# Firsov inversion: limits and scaling

**At the premises.** A particle of reduced mass $\mu$ and centre-of-mass energy $E=\mu v^2/2$ moves classically and nonrelativistically in a central potential $V(r)$ that decays at least as a power of $1/r$. The impact parameter is $b$, and the centre-of-mass deflection $\chi(b)$ is positive for repulsion. Define

$$s=r\sqrt{1-V/E},\qquad T=\ln(r/s),$$

and assume that $s$ rises from zero to infinity, with $ds/dr>0$, over the region that trajectories reach. Since

$$\frac{d(s^2)}{dr}=\frac{2r}{E}\left(E-V-\frac{rV'}{2}\right),$$

a repulsive potential with $V'<0$ meets this condition wherever $V<E$. An attraction $V=-Cr^{-n}$ with $n>2$ violates it for $r^n\le (n-2)C/(2E)$.

**At the step from the orbit to the inversion.** Conservation of energy and angular momentum gives

$$\chi(b)=\pi-2b\int_{r_b}^\infty\frac{dr}{r\sqrt{s^2-b^2}},$$

where the turning point $r_b$ solves $s=b$. Thus $s$ is the impact parameter of the trajectory that turns at $r$. Monotonicity permits $s$ as the integration variable, with $dr/r=ds/s+dT$. The part $ds/s$ cancels the $\pi$, leaving

$$\chi(b)=-2b\int_b^\infty\frac{T'(t)\,dt}{\sqrt{t^2-b^2}}.\tag{1}$$

Divide by $\sqrt{b^2-s^2}$, integrate over $b>s$ and exchange the integrations. The inner integral is $\int_s^t 2b\,db/\sqrt{(b^2-s^2)(t^2-b^2)}=\pi$, and $T(\infty)=0$. The result is Firsov's inversion:

$$T(s)=\frac1\pi\int_s^\infty\frac{\chi(b)\,db}{\sqrt{b^2-s^2}},\qquad r=se^{T},\qquad V=E\left(1-e^{-2T}\right).\tag{2}$$

The map from $\chi$ to $T$ is linear, and the nonlinearity lies in the last two relations.

**At the dimensions.** The substitution $b=s\cosh u$ gives $T=\pi^{-1}\int_0^\infty\chi(s\cosh u)\,du$. If $\chi$ depends on $b/\ell$ for some length $\ell$, then $T$ depends on $s/\ell$, and

$$V=E\,g(r/\ell)$$

with a dimensionless function $g$. The mass does not enter.

Suppose that the deflection functions at different energies fall on one curve when $\ell\propto E^{-1/n}$, and that $V$ is independent of energy. Differentiating $Eg(r/\ell)$ with respect to $E$ at fixed $r$ gives $g+xg'/n=0$, with $x=r/\ell$. Hence $V\propto r^{-n}$: the scaling with energy fixes the exponent before any integral is done.

**At the passage from cross section to deflection.** Assume that $\chi$ falls monotonically from $\pi$ at $b=0$ to zero. Particles inside the disc $\pi b^2$ are then those scattered beyond $\chi$, so

$$b^2=2\int_\chi^\pi\frac{d\sigma}{d\Omega}\sin\chi'\,d\chi'.\tag{3}$$

Rutherford's cross section for point charges $Z_1e$ and $Z_2e$ is

$$\frac{d\sigma}{d\Omega}=\frac{d^2}{16\sin^4(\chi/2)},\qquad d=\frac{\kappa}{E},\qquad \kappa=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}.$$

With $a=d/2$, equation (3) gives $b=a\cot(\chi/2)$, or $\chi=2\arctan(a/b)$. The length scales as $1/E$, which implies $n=1$.

**At the Coulomb integral.** Differentiate (2) with respect to $a$ and put $y^2=b^2-s^2$:

$$\frac{\partial T}{\partial a}=\frac2\pi\int_0^\infty\frac{dy}{y^2+s^2+a^2}=\frac1{\sqrt{s^2+a^2}}.$$

Since $T=0$ at $a=0$,

$$T=\operatorname{arsinh}\frac as,\qquad r=a+\sqrt{a^2+s^2},\qquad s^2=r^2-rd,\qquad V=\frac{\kappa}{r}.\tag{4}$$

Reversing the sign of $\chi$ reverses $T$ and gives $V=-\kappa/r$ from the same cross section. The sign of the force is therefore a premise of the inversion.

Take a proton, of mass $m$ and laboratory energy $E_L$ = 100 keV, incident on a gold nucleus at rest, with $Z_2$ = 79 and mass $M$ = 196.97 amu. Then $E=E_LM/(M+m)$ = 99.49 keV, $\kappa$ = 113.8 keV pm, and $d$ = 1.143 pm.

**At the two ends of the Coulomb curve.** Expanding (4) gives

$$s\ll a:\qquad r=d+\frac{s^2}{d}+\dots,\qquad \frac VE=1-\frac{s^2}{d^2}+\dots$$

$$s\gg a:\qquad r=s+a+\frac{a^2}{2s}+\dots,\qquad \frac VE=\frac ds\left(1-\frac as+\dots\right).$$

The crossover $s=a$ belongs to $\chi=\pi/2$ and $r=(1+\sqrt2)a$. No trajectory enters $r<d$, so data at this energy leave the potential there undetermined.

**At the small-angle formula.** Define $U(r)=2T(r)$, with the integral in (2) evaluated at $r$ in place of $s$. To first order in the amplitude of $\chi$, the potential is

$$V_1(r)=EU(r)=\frac{2E}{\pi}\int_r^\infty\frac{\chi(b)\,db}{\sqrt{b^2-r^2}}.\tag{5}$$

Two corrections arise at second order. The exponential gives $V/E=2T(s)-2T^2+\dots$, and the shift $s=r-rT+\dots$ gives $T(s)=T(r)-rTT'+\dots$. Together they yield

$$\frac VE=U-\frac U2\,\frac{d(rU)}{dr}+O(U^3).\tag{6}$$

For $U\propto r^{-n}$ the relative correction is $(n-1)U/2$, which reaches order one at $U\sim2/|n-1|$. For example, $V/E=\ell^2/r^2$ has $s^2=r^2-\ell^2$ and $U=\ln(1+V/E)$, so $V/E=U+U^2/2+\dots$, as (6) requires.

For the Coulomb tail, $n=1$, the two second-order terms cancel. From (4),

$$\frac{V_1}{V}=\frac{2r}{d}\operatorname{arsinh}\frac{d}{2r}=1-\frac{d^2}{24r^2}+\dots$$

This ratio increases with $r$, so the largest deficit in the accessible region is at $r=d$, where it is 3.76 per cent. It falls to 1 per cent at $r$ = 2.30 pm. If the linearised deflection $\chi=d/b$ is inserted in (5), the result is $\kappa/r$ at every radius: the error of linearising $\chi$ cancels the error of linearising (2).

The table gives $r$ and $V$ from quadrature of (2) for the proton on gold. Each row satisfies $rV=\kappa$.

| $s/a$ | $\chi(s)$ (degrees) | $r$ (pm) | $V$ (keV) | $V_1/V$ |
|---|---|---|---|---|
| 0.2 | 157.4 | 1.15 | 98.5 | 0.9631 |
| 1 | 90.0 | 1.38 | 82.4 | 0.9734 |
| 5 | 22.6 | 3.49 | 32.6 | 0.9956 |
| 20 | 5.7 | 12.0 | 9.46 | 0.9996 |

**At the choice of frame.** The laboratory angle obeys $\tan\theta_L=\sin\chi/(\cos\chi+m/M)$. At small angles $\theta_L=\chi/(1+m/M)$, while $E_L=E(1+m/M)$. Hence $E_L\theta_L=E\chi$ to first order in the angle, and (5) keeps its form in laboratory variables for any mass ratio.

**At missing backward angles.** The integral (2) uses $b\ge s$. Knowledge of $\chi(b)$ up to an angle $\pi-\phi$ therefore determines the Coulomb potential for

$$r\ge a\left(1+\frac1{\cos(\phi/2)}\right)=d\left(1+\frac{\phi^2}{16}+\dots\right).$$

If the datum is the cross section, omitting the backward cone from (3) also lowers $b^2$ by the constant $a^2\tan^2(\phi/2)$. Both effects are quadratic in small $\phi$.

**At missing forward angles.** Let the data end at a small angle $\theta_0$, corresponding to $B=a\cot(\theta_0/2)$, and set $\chi=0$ for $b>B$. For $a,s\ll B$, expansion of the omitted integrand shows that $T$ is lowered by

$$\Delta=\frac1\pi\int_B^\infty\frac{2\arctan(a/b)\,db}{\sqrt{b^2-s^2}}=\frac{d}{\pi B}\left(1+\frac{3s^2-2a^2}{18B^2}+\dots\right).$$

To leading order $\Delta=\theta_0/\pi$, independent of $s$. The recovered radius is $\tilde r=re^{-\Delta}$. Inserting $r=\tilde re^\Delta$ in $s^2=r^2-rd$ gives the recovered potential

$$\tilde V=E\left(1-e^{2\Delta}+e^{\Delta}\frac d{\tilde r}\right)\simeq\frac\kappa{\tilde r}\left(1+\frac{\theta_0}\pi\right)-\frac{2E\theta_0}\pi.\tag{7}$$

Truncation thus raises the apparent charge and adds a negative constant. The relative deficit is $(\theta_0/\pi)(2\tilde r/d-1)$, linear in the missing angle. For $a\ll r<B$, equation (5) with $\chi=d/b$ gives $\tilde V/V=(2/\pi)\arccos(r/B)$, so half the potential is lost at $r=B/\sqrt2$.

With $\theta_0$ = 0.01 rad, $B$ is 114 pm and the constant in (7) is −633 eV. At $s/a$ = 20, quadrature of the truncated data gives a deficit of 6.38 per cent, and the first-order expression gives 6.35 per cent. This exceeds the deficit of the small-angle formula at the same $s$, which is 0.038 per cent.

Compared with the small-angle formula, truncation of the data fails at the opposite end of the Coulomb curve, as the two relative deficits show when plotted against $s/a$ with $\theta_0$ = 0.01 rad held fixed. The small-angle deficit levels off at 3.76 per cent near the head-on turning point and falls as $s^{-2}$ at large $s$, whereas the truncation deficit grows outward and is the larger of the two beyond a few times $a$. The first-order expression follows the quadrature until $s$ nears $B$ = 200$\,a$, where the whole potential is lost.

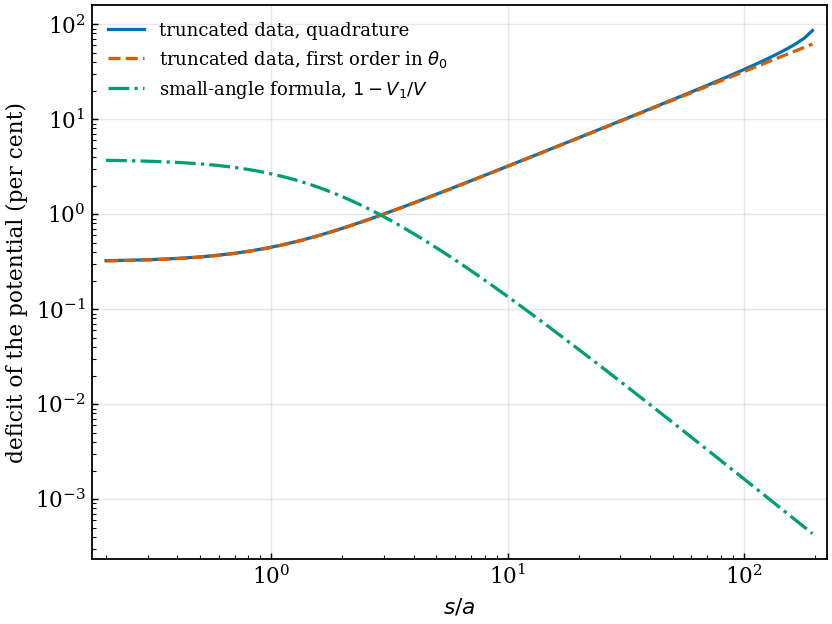

**At a second length.** Model screening by

$$V=\frac\kappa r\,e^{-r/\lambda},$$

with an assumed length $\lambda$ = 10 pm. All screened results below belong to this model. The deflection now depends on $x=b/\lambda$ and on $d/\lambda$, which equals 0.114. For $b\gg d$, put $T\simeq V/(2E)$ and $t\simeq r$ in (1). To first order in $d$,

$$\chi=-\frac1E\frac{d}{db}\int_b^\infty\frac{V\,r\,dr}{\sqrt{r^2-b^2}}=\frac d\lambda K_1(x).\tag{8}$$

Here $K_\nu$ is a modified Bessel function; the integral equals $\kappa K_0(x)$, and $K_0'=-K_1$. The expansions of $K_1$, with Euler's constant $\gamma$, give

$$x\ll1:\qquad\chi=\frac db\left[1+\frac{x^2}2\left(\ln\frac x2+\gamma-\frac12\right)+\dots\right],$$

$$x\gg1:\qquad\chi=\frac d\lambda\sqrt{\frac\pi{2x}}\,e^{-x}\left(1+\frac3{8x}+\dots\right).$$

Define the crossover by $xK_1(x)=1/2$, where the deflection is half of $d/b$. It lies at $b$ = 12.6 pm and $\chi$ = 2.61 degrees.

**At the term that the deflection seems to lack.** For $r\ll\lambda$ the potential is $\kappa/r-\kappa/\lambda+\dots$, with a relative correction linear in $r/\lambda$. The small-$x$ form of (8) has no relative correction linear in $x$, because a constant exerts no force. The inversion recovers the constant from the whole range of $b$. Apply (5) to the difference between (8) and $d/b$, and let $r\to0$:

$$\frac{2\kappa}{\pi\lambda}\int_0^\infty\left(K_1(x)-\frac1x\right)\frac{dx}x=-\frac\kappa\lambda.$$

The integral follows from $K_1/x=-K_1'-K_0$ and $\int_0^\infty K_0\,dx=\pi/2$. The constant has magnitude 11.4 keV, and impact parameters beyond $\lambda$ supply 46 per cent of it.

**At the energy needed to see the bare charge.** The innermost radius of the screened model solves $r_0=d\,e^{-r_0/\lambda}$. Hence $r_0=\lambda W(d/\lambda)$, where Lambert's function is defined by $We^W=d/\lambda$. Iteration gives

$$d\ll\lambda:\quad r_0=d\left(1-\frac d\lambda+\dots\right),\qquad d\gg\lambda:\quad r_0\simeq\lambda\left(\ln\frac d\lambda-\ln\ln\frac d\lambda\right).$$

The crossover $d=\lambda$ is at $E=\kappa/\lambda$. Above it $r_0$ scales as $1/E$, and below it $r_0$ varies logarithmically.

Here $r_0$ = 1.03 pm, so the model potential lies at least 9.8 per cent below $\kappa/r$ at every accessible radius. To bring this deficit down to a fraction $f$ requires $e^{-r_0/\lambda}\ge1-f$, that is,

$$E\ge\frac\kappa\lambda\,\frac{1-f}{-\ln(1-f)}.$$

For $f$ = 1 per cent the threshold is 1.12 MeV.

**At Planck's constant.** The mass re-enters through the wave number $k=\mu v/\hbar$ and the Sommerfeld parameter $\eta=ka=\kappa/(\hbar v)\propto E^{-1/2}$. A minimum-uncertainty packet of transverse root-mean-square width $w$ has an angular spread $1/(2kw)$ and samples deflections over a range $|\chi'|w$. Add these in quadrature and minimise over $w$, which gives $\delta\chi^2=|\chi'|/k$. Take $\delta\chi\ll\chi$ as the criterion for a classical deflection.

For the Coulomb law $|\chi'|=(2/a)\sin^2(\chi/2)$, so

$$\frac{\delta\chi}\chi=\sqrt{\frac2\eta}\,\frac{\sin(\chi/2)}\chi=\frac1{\sqrt{2\eta}}\left(1-\frac{\chi^2}{24}+\dots\right).$$

The ratio is bounded by $(2\eta)^{-1/2}$ at all angles, and the crossover is at $2\eta=1$. The proton has $\eta$ = 39.5, for which the bound is 0.113.

For the screened deflection (8), $(\delta\chi/\chi)^2=|K_1'|/(2\eta K_1^2)$. This reaches one at $b$ = 38.7 pm, where $\chi$ = 0.00166 rad. At large $x$, $|K_1'|/K_1\to1$, so for large $\eta$ the crossover angle tends to $1/(k\lambda)$, here 0.00145 rad.

**At the speed of light.** Take a fixed centre, a kinetic energy $E$ at infinity and an electrostatic energy $V$, without radiation. The relativistic momentum obeys $p^2c^2=(E-V)(E-V+2mc^2)$. The orbit integral keeps its form with $s=rp(r)/p(\infty)$, so (2) still returns $r(s)$. Reading the result with the nonrelativistic relation $V_{\rm app}=E(1-s^2/r^2)$ gives

$$V_{\rm app}=V+\frac{V(E-V)}{E+2mc^2}.$$

For $0<V\le E$ the relative excess vanishes at the head-on turning point and approaches $E/(E+2mc^2)$ at large $r$. This bound is $E/(2mc^2)$ at low energy and tends to one at high energy, with the crossover at $E=2mc^2$. For the proton at 100 keV it is 5.33 × 10⁻⁵.